\section*{Feenberg's self-avoiding series and its closure on a tree}

\subsection*{Premises and notation}

I take a Hermitian $N\times N$ matrix $H$ in an orthonormal basis $|0\rangle,\dots,|N-1\rangle$ and write $e_j=H_{jj}$. For a set $S$ of excluded states, $H^{(S)}$ is $H$ with the rows and columns of $S$ deleted, and
\begin{equation}
G^{(S)}(z)=\bigl(z-H^{(S)}\bigr)^{-1},\qquad \operatorname{Im}z\neq0 .
\end{equation}
Each $H^{(S)}$ is Hermitian and has real eigenvalues, so all these inverses exist. A superscript such as $(0j)$ means $S=\{0,j\}$, and $G$ without a superscript means $S=\emptyset$.

My aim is to write the self-energy of state $0$, defined by $G_{00}=1/(z-e_0-\Sigma_0)$, as a finite sum over closed paths that repeat no intermediate state.

\subsection*{Step 1: remove one state}

I fix $S$ and a state $j\notin S$, and let $R$ be the set of states outside $S\cup\{j\}$. Row $j$ of the identity $G^{(S)}(z-H^{(S)})=1$ has a diagonal component and components $k\in R$:
\begin{align}
G^{(S)}_{jj}(z-e_j)-\sum_{l\in R}G^{(S)}_{jl}H_{lj}&=1, \label{diag}\\
\sum_{l\in R}G^{(S)}_{jl}\,(z\delta_{lk}-H_{lk})&=G^{(S)}_{jj}H_{jk}. \label{off}
\end{align}
The matrix on the left of \eqref{off} is $z-H^{(S\cup j)}$. I multiply from the right by its inverse and obtain, for $m\in R$,
\begin{equation}
G^{(S)}_{jm}=G^{(S)}_{jj}\sum_{k\in R}H_{jk}\,G^{(S\cup j)}_{km}. \label{factor}
\end{equation}
Putting \eqref{factor} into \eqref{diag} gives
\begin{equation}
G^{(S)}_{jj}=\frac{1}{z-e_j-\Sigma^{(S)}_j},\qquad
\Sigma^{(S)}_j=\sum_{k,l\in R}H_{jk}\,G^{(S\cup j)}_{kl}H_{lj}. \label{schur}
\end{equation}
The denominator cannot vanish, because its product with $G^{(S)}_{jj}$ is 1.

\subsection*{Step 2: unfold the off-diagonal elements}

For $S=\emptyset$ and $j=0$, I separate equal and unequal indices in \eqref{schur}:
\begin{equation}
\Sigma_0=\sum_{k\ne0}H_{0k}G^{(0)}_{kk}H_{k0}
+\sum_{\substack{k,l\neq0\\k\neq l}}H_{0k}G^{(0)}_{kl}H_{l0}. \label{split}
\end{equation}
The first sum is finished. In the second I use \eqref{factor} with $S=\{0\}$:
\begin{equation}
G^{(0)}_{kl}=G^{(0)}_{kk}\sum_{m\neq0,k}H_{km}G^{(0k)}_{ml}.
\end{equation}
The term $m=l$ contains a diagonal element and ends there. The terms $m\neq l$ contain off-diagonal elements, to which I apply \eqref{factor} again, now with $k$ excluded as well. Each application excludes one more state, so no state can return and the process stops after finitely many applications. Collecting the finished terms, with $j_{n+1}\equiv0$, I get
\begin{equation}
\boxed{\;\Sigma_0(z)=\sum_{n=1}^{N-1}\ \sum_{\substack{j_1,\dots,j_n\neq0\\ \text{all distinct}}}
H_{0j_1}\prod_{r=1}^{n}\frac{H_{j_rj_{r+1}}}{z-e_{j_r}-\Sigma^{(0j_1\cdots j_{r-1})}_{j_r}(z)}\;} \label{feenberg}
\end{equation}
For $r=1$ the excluded set is $\{0\}$. This is Feenberg's series.

The self-energies in the denominators obey the same formula, with $j_r$ in the role of $0$ and with the earlier states of the path deleted from the matrix. Each nested level therefore refers to a smaller matrix. A matrix with one remaining state has zero self-energy, so the nesting also terminates.

For three states the whole expression is
\begin{align}
\Sigma_0={}&\frac{H_{01}H_{10}}{D_1}+\frac{H_{02}H_{20}}{D_2}
+\frac{H_{01}H_{12}H_{20}}{D_1(z-e_2)}+\frac{H_{02}H_{21}H_{10}}{D_2(z-e_1)},\\
D_1={}&z-e_1-\frac{H_{12}H_{21}}{z-e_2},\qquad
D_2=z-e_2-\frac{H_{21}H_{12}}{z-e_1}.
\end{align}
The second state of each three-step path has a bare denominator, because no third state is left for it to visit.

\subsection*{Step 3: energies and weights}

Both sides of \eqref{feenberg} are rational functions of $z$. The equality therefore carries over to a real energy $E$ at which none of the denominators vanishes. If $E$ is not an eigenvalue of $H^{(0)}$, the Schur determinant formula gives
\begin{equation}
\det(E-H)=\det\bigl(E-H^{(0)}\bigr)\,\bigl[E-e_0-\Sigma_0(E)\bigr].
\end{equation}
Such an $E$ is an eigenvalue of $H$ precisely when
\begin{equation}
E=e_0+\Sigma_0(E). \label{eig}
\end{equation}

Let $|\nu\rangle$ and $\mu_\nu$ be the eigenvectors and eigenvalues of $H^{(0)}$, and let $c_\nu=\sum_{k\ne0}\langle\nu|k\rangle H_{k0}$. Then \eqref{schur} reads
\begin{equation}
\Sigma_0(E)=\sum_\nu\frac{|c_\nu|^2}{E-\mu_\nu},\qquad
\Sigma_0'(E)=-\sum_\nu\frac{|c_\nu|^2}{(E-\mu_\nu)^2}\le0 .
\end{equation}
Hence $E-e_0-\Sigma_0(E)$ increases strictly between neighbouring $\mu_\nu$, and \eqref{eig} has at most one solution in each such interval.

A solution $E_*$ is a nondegenerate eigenvalue. Two independent eigenvectors could be combined into one without a component on $|0\rangle$, and that vector would make $E_*$ an eigenvalue of $H^{(0)}$, contrary to the premise. With $|\psi\rangle$ the normalised eigenvector, the spectral form of $G_{00}$ has residue $|\langle0|\psi\rangle|^2$ at $E_*$. Expanding the denominator $z-e_0-\Sigma_0(z)$ to first order about $E_*$ gives the same residue as
\begin{equation}
w_0=|\langle0|\psi\rangle|^2=\frac{1}{1-\Sigma_0'(E_*)}. \label{weight}
\end{equation}

\subsection*{Step 4: closure on a tree}

Now the basis states are sites of a finite rooted tree. Each site above the last generation has $K$ descendants, meaning sites one generation further from the root $0$. The matrix element is a real $t$ between a site and its descendant, and zero between sites that are not joined.

In \eqref{feenberg} both $j_1$ and $j_n$ must be neighbours of $0$. With $0$ deleted, the tree falls into separate branches, each containing one neighbour of $0$. A path that avoids $0$ cannot change branch, so $j_n=j_1$. Since the intermediate sites are distinct, $n=1$. The surviving paths go out to a neighbour and straight back.

For a site $i$ other than the root, I define $\Sigma_i$ with all its ancestors deleted. Deleting the parent already disconnects $i$ and everything below it from the remaining sites, so the earlier ancestors do not affect $\Sigma_i$. The argument just given for the root then applies to $i$ as the root of its own branch:
\begin{equation}
\boxed{\;\Sigma_i(z)=\sum_{j\in\mathcal D(i)}\frac{t^2}{z-e_j-\Sigma_j(z)}\;} \label{tree}
\end{equation}
Here $\mathcal D(i)$ is the set of $K$ descendants of $i$, and $\Sigma_i=0$ in the last generation. If the root is given $K+1$ neighbours, its own sum has $K+1$ terms and every later sum keeps $K$.

In the Anderson model the $e_j$ are independent and uniformly distributed over $[-W/2,W/2]$. By \eqref{tree}, $\Sigma_j$ depends on the site energies below $j$ and not on $e_j$. At fixed $z$, the terms of the sum are therefore independent random variables. They are also identically distributed when all branches end in the same generation.

\subsection*{One disorder realisation}

As a model of localised donor orbitals in a doped semiconductor, I take a tree with $K=2$ and two generations below the root, seven sites in all. I assume a box width $W=12$ meV and a hopping element $t=2$ meV. The site energies are $e_j=W(u_j-\tfrac12)$, with a made-up draw of numbers $u_j$ between 0 and 1:

\begin{center}
\begin{tabular}{cccc}
site $j$ & parent & $u_j$ & $e_j$ (meV)\\ \hline
0 & none & 0.54 & 0.48\\
1 & 0 & 0.21 & -3.48\\
2 & 0 & 0.85 & 4.20\\
3 & 1 & 0.92 & 5.04\\
4 & 1 & 0.37 & -1.56\\
5 & 2 & 0.69 & 2.28\\
6 & 2 & 0.10 & -4.80
\end{tabular}
\end{center}

The recursion \eqref{tree} starts at the last generation and gives
\begin{align}
\Sigma_1(E)&=\frac{t^2}{E-e_3}+\frac{t^2}{E-e_4},\qquad
\Sigma_2(E)=\frac{t^2}{E-e_5}+\frac{t^2}{E-e_6},\\
\Sigma_0(E)&=\frac{t^2}{E-e_1-\Sigma_1(E)}+\frac{t^2}{E-e_2-\Sigma_2(E)} .
\end{align}
I look for the solution of \eqref{eig} between the third and fourth eigenvalues of $H^{(0)}$, which are −0.4846 meV and 1.192 meV. It is
\begin{equation}
E_*=0.37928\ \text{meV}.
\end{equation}
At this energy $\Sigma_1=1.204$ meV, $\Sigma_2=-1.332$ meV and $\Sigma_0=-0.1007$ meV. Direct diagonalisation of the $7\times7$ matrix gives 0.37928 meV for its fourth eigenvalue in ascending order, in agreement with $E_*$. From \eqref{weight}, the weight of this eigenstate on the root is $w_0=0.2679$.

Step 3 turns the search for an eigenvalue into \eqref{eig}, whose two sides, each reduced by $e_0$, are plotted here against $E$ inside the interval between the third and fourth eigenvalues of $H^{(0)}$, for the site energies of the table and $t=2$ meV. The self-energy $\Sigma_0(E)$ falls while the line $E-e_0$ rises, so they cross only once, at $E_*$.

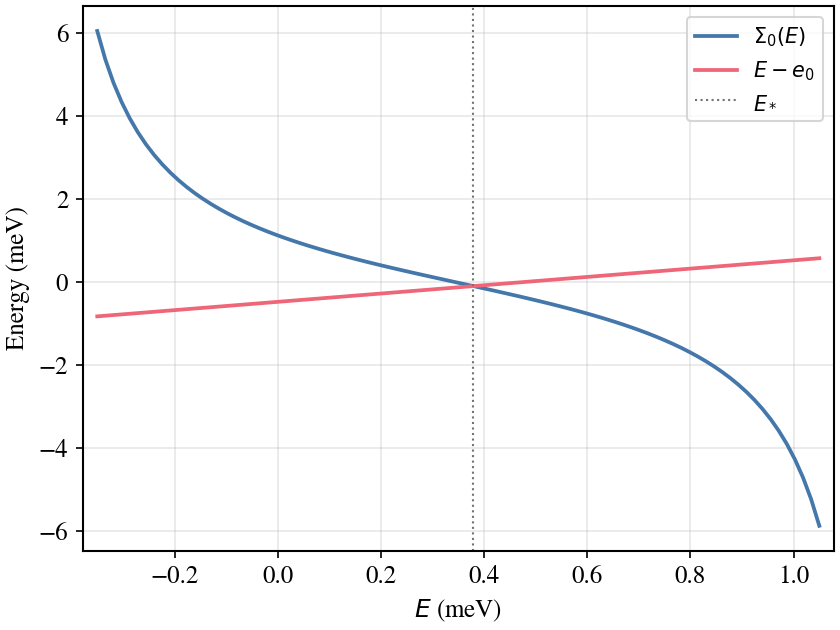

